# How source and drain share the gate leakage of a p-channel transistor

Holes tunnel from the channel of a p-channel transistor through its HfO$_2$ gate oxide into the gate. The source and drain terminals must account for every hole lost. This guide derives how much of the leakage each one carries. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

The channel has width $W$ and runs from the source at $x=0$ to the drain at $x=L$. The following premises define the model.

1. **Voltage magnitudes.** The channel potential relative to the source is $-V(x)$, with $V(0)=0$ and $V(L)=V_d>0$. Hole current is positive from source to drain.
2. **Uniform channel.** The sheet conductance $\sigma$ is the same at every $x$, and the hole current is $I(x)=W\sigma\,dV/dx$.
3. **Steady state.** Holes enter or leave the channel through the source, the drain and the gate oxide alone.
4. **Local leakage.** The hole current density from channel to gate is $J=J_0e^{-pV}$ with $p>0$. Here $J_0$ is its value at the source end.
5. **Linear profile.** The leakage is evaluated on the potential of the leak-free channel, $V_0(x)=V_dx/L$.

Premise 5 follows from premise 2 when there is no leakage: $I$ is then constant, so $dV/dx$ is constant. The error made by keeping this profile in the leakage law is bounded below.

With $a=pV_d$ and $u=x/L$, the leakage density is

$$J(x)=J_0e^{-au}.$$

## Step 1: Balance the holes

**Predict.** Does the channel current $I(x)$ rise or fall on the way to the drain?

It falls. A slice of length $dx$ loses the current $WJ\,dx$ to the gate, so

$$\frac{dI}{dx}=-WJ(x),\qquad I(x)=I(0)-W\int_0^xJ(s)\,ds. \tag{1}$$

At $x=L$ this gives the total gate current,

$$I_G=I(0)-I(L)=W\int_0^LJ(s)\,ds.$$

This fixes the difference of the terminal currents. A second condition is needed to find each one.

## Step 2: Use the fixed drain voltage

**Predict.** Which quantity have we not yet used?

The voltage between the ends is fixed at $V_d$. Integrate $I=W\sigma\,dV/dx$ along the channel and insert (1):

$$W\sigma V_d=\int_0^LI(x)\,dx=I(0)L-W\int_0^L\!\int_0^xJ(s)\,ds\,dx.$$

In the double integral, a given $s$ contributes for every $x$ between $s$ and $L$, an interval of length $L-s$. Exchanging the order of integration therefore gives

$$\int_0^L\!\int_0^xJ(s)\,ds\,dx=\int_0^L(L-s)J(s)\,ds.$$

Let $I_0=W\sigma V_d/L$ be the leak-free channel current. Solving for $I(0)$, and then using (1) at $x=L$, gives

$$I(0)=I_0+I_{GS},\qquad I_{GS}=W\int_0^L\left(1-\frac{s}{L}\right)J(s)\,ds, \tag{2}$$

$$I(L)=I_0-I_{GD},\qquad I_{GD}=W\int_0^L\frac{s}{L}J(s)\,ds. \tag{3}$$

The source supplies its share by injecting the extra current $I_{GS}$. The drain supplies its share by collecting $I_{GD}$ less than it would without leakage. The two weights add to 1, so $I_{GS}+I_{GD}=I_G$.

## Step 3: Evaluate the two shares

**Predict.** The leakage is strongest at the source end. Which share should be larger?

First compute the total. With $s=Lu$,

$$I_G=WLJ_0\int_0^1e^{-au}\,du=WLJ_0\frac{1-e^{-a}}{a}.$$

For the drain, integrate by parts:

$$\int_0^1ue^{-au}\,du=\left[-\frac{u e^{-au}}{a}\right]_0^1+\frac1a\int_0^1e^{-au}\,du
=-\frac{e^{-a}}a+\frac{1-e^{-a}}{a^2}.$$

Over the common denominator this becomes

$$\boxed{I_{GD}=WLJ_0\frac{1-(1+a)e^{-a}}{a^2}}.$$

Subtract this from the total to obtain the source share:

$$\frac{1-e^{-a}}a-\frac{1-(1+a)e^{-a}}{a^2}
=\frac{a-ae^{-a}-1+e^{-a}+ae^{-a}}{a^2}.$$

The terms $\pm ae^{-a}$ cancel, leaving

$$\boxed{I_{GS}=WLJ_0\frac{a-1+e^{-a}}{a^2}}.$$

To settle the prediction, pair each point $u$ with its mirror point $1-u$:

$$\frac{I_{GS}-I_{GD}}{WLJ_0}=\int_0^1(1-2u)e^{-au}\,du
=\int_0^{1/2}(1-2u)\left[e^{-au}-e^{-a(1-u)}\right]du.$$

For $a>0$ and $0<u<1/2$, both factors are positive. The source share is the larger one.

## Step 4: Examine the limits

Dividing $I_{GS}$ by $I_G$ gives the source fraction

$$f_S=\frac{a-1+e^{-a}}{a(1-e^{-a})}=\frac1{1-e^{-a}}-\frac1a.$$

**Predict.** What is $f_S$ when $a$ tends to zero?

The leakage becomes uniform, and symmetry requires equal shares. Expanding the exponentials to first order inside the integrals confirms this:

$$f_S=\frac{1/2-a/6+O(a^2)}{1-a/2+O(a^2)}=\frac12+\frac a{12}+O(a^2).$$

As $a\to\infty$, the second form of $f_S$ tends to 1, so the source fraction approaches the whole leakage.

From nearly equal shares at small $a$, the two curves move steadily apart, the source fraction rising and the drain fraction falling. They show $f_S$ and $1-f_S$ against $a=pV_d$, the only parameter on which the fractions depend.

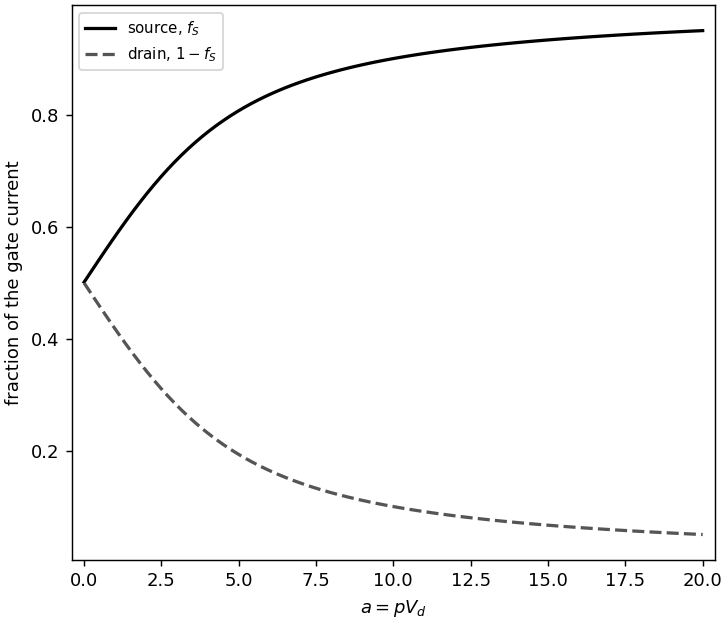

## Step 5: Bound the error of the linear profile

Leakage itself bends the potential. Let $V$ now be a self-consistent solution, for which premises 2 to 4 give

$$\sigma\frac{d^2V}{dx^2}=-J_0e^{-pV},\qquad V(0)=0,\quad V(L)=V_d.$$

**Predict.** Does $V$ lie above or below the straight line $V_0$?

The difference $V-V_0$ vanishes at both ends and has a negative second derivative. It is concave, so $V\ge V_0\ge0$. Hence the self-consistent leakage density is at most $J_0e^{-pV_0}$, which is at most $J_0$.

Now compare $V-V_0$ with the parabola $J_0x(L-x)/(2\sigma)$, whose second derivative is $-J_0/\sigma$. The parabola minus $V-V_0$ has second derivative $-(J_0-J_0e^{-pV})/\sigma\le0$ and vanishes at both ends, so it is nonnegative. The parabola peaks at $x=L/2$, and therefore

$$0\le V-V_0\le\frac{J_0L^2}{8\sigma}.$$

Define $\delta=pJ_0L^2/(8\sigma)$. Then

$$e^{-\delta}J_0e^{-pV_0}\le J_0e^{-pV}\le J_0e^{-pV_0}.$$

Equations (2) and (3) hold for any leakage profile $J(x)$, and their weights are nonnegative. Each self-consistent share therefore lies between $e^{-\delta}$ times its boxed value and the boxed value itself.

## Numerical illustration

Consider a model p-channel transistor with an HfO$_2$ gate oxide, width $W=$ 2000 nm, length $L=$ 500 nm and drain voltage magnitude $V_d=$ 0.4 V. The assumed leakage parameters are $J_0=$ 10 A/cm$^2$ and $p=$ 3 V$^{-1}$. The assumed sheet conductance is $\sigma=$ 5 × 10⁻⁵ A/V. The results belong to this model.

First, $a=pV_d=$ 1.20. **Predict** whether the source fraction lies above or below one half, then compare:

| Quantity | Value |
|---|---:|
| Source share $I_{GS}$ | 3.48 × 10⁻⁸ A |
| Drain share $I_{GD}$ | 2.34 × 10⁻⁸ A |
| Total gate current $I_G$ | 5.82 × 10⁻⁸ A |
| Source fraction $f_S$ | 0.598 |
| Drain fraction $1-f_S$ | 0.402 |

The source fraction is above one half, as the mirror-point argument requires.

For the error bound, $\delta=$ 1.88 × 10⁻⁴. Bending of the potential by the leakage thus lowers either share by at most a fraction $1-e^{-\delta}=$ 1.87 × 10⁻⁴ of its tabulated value.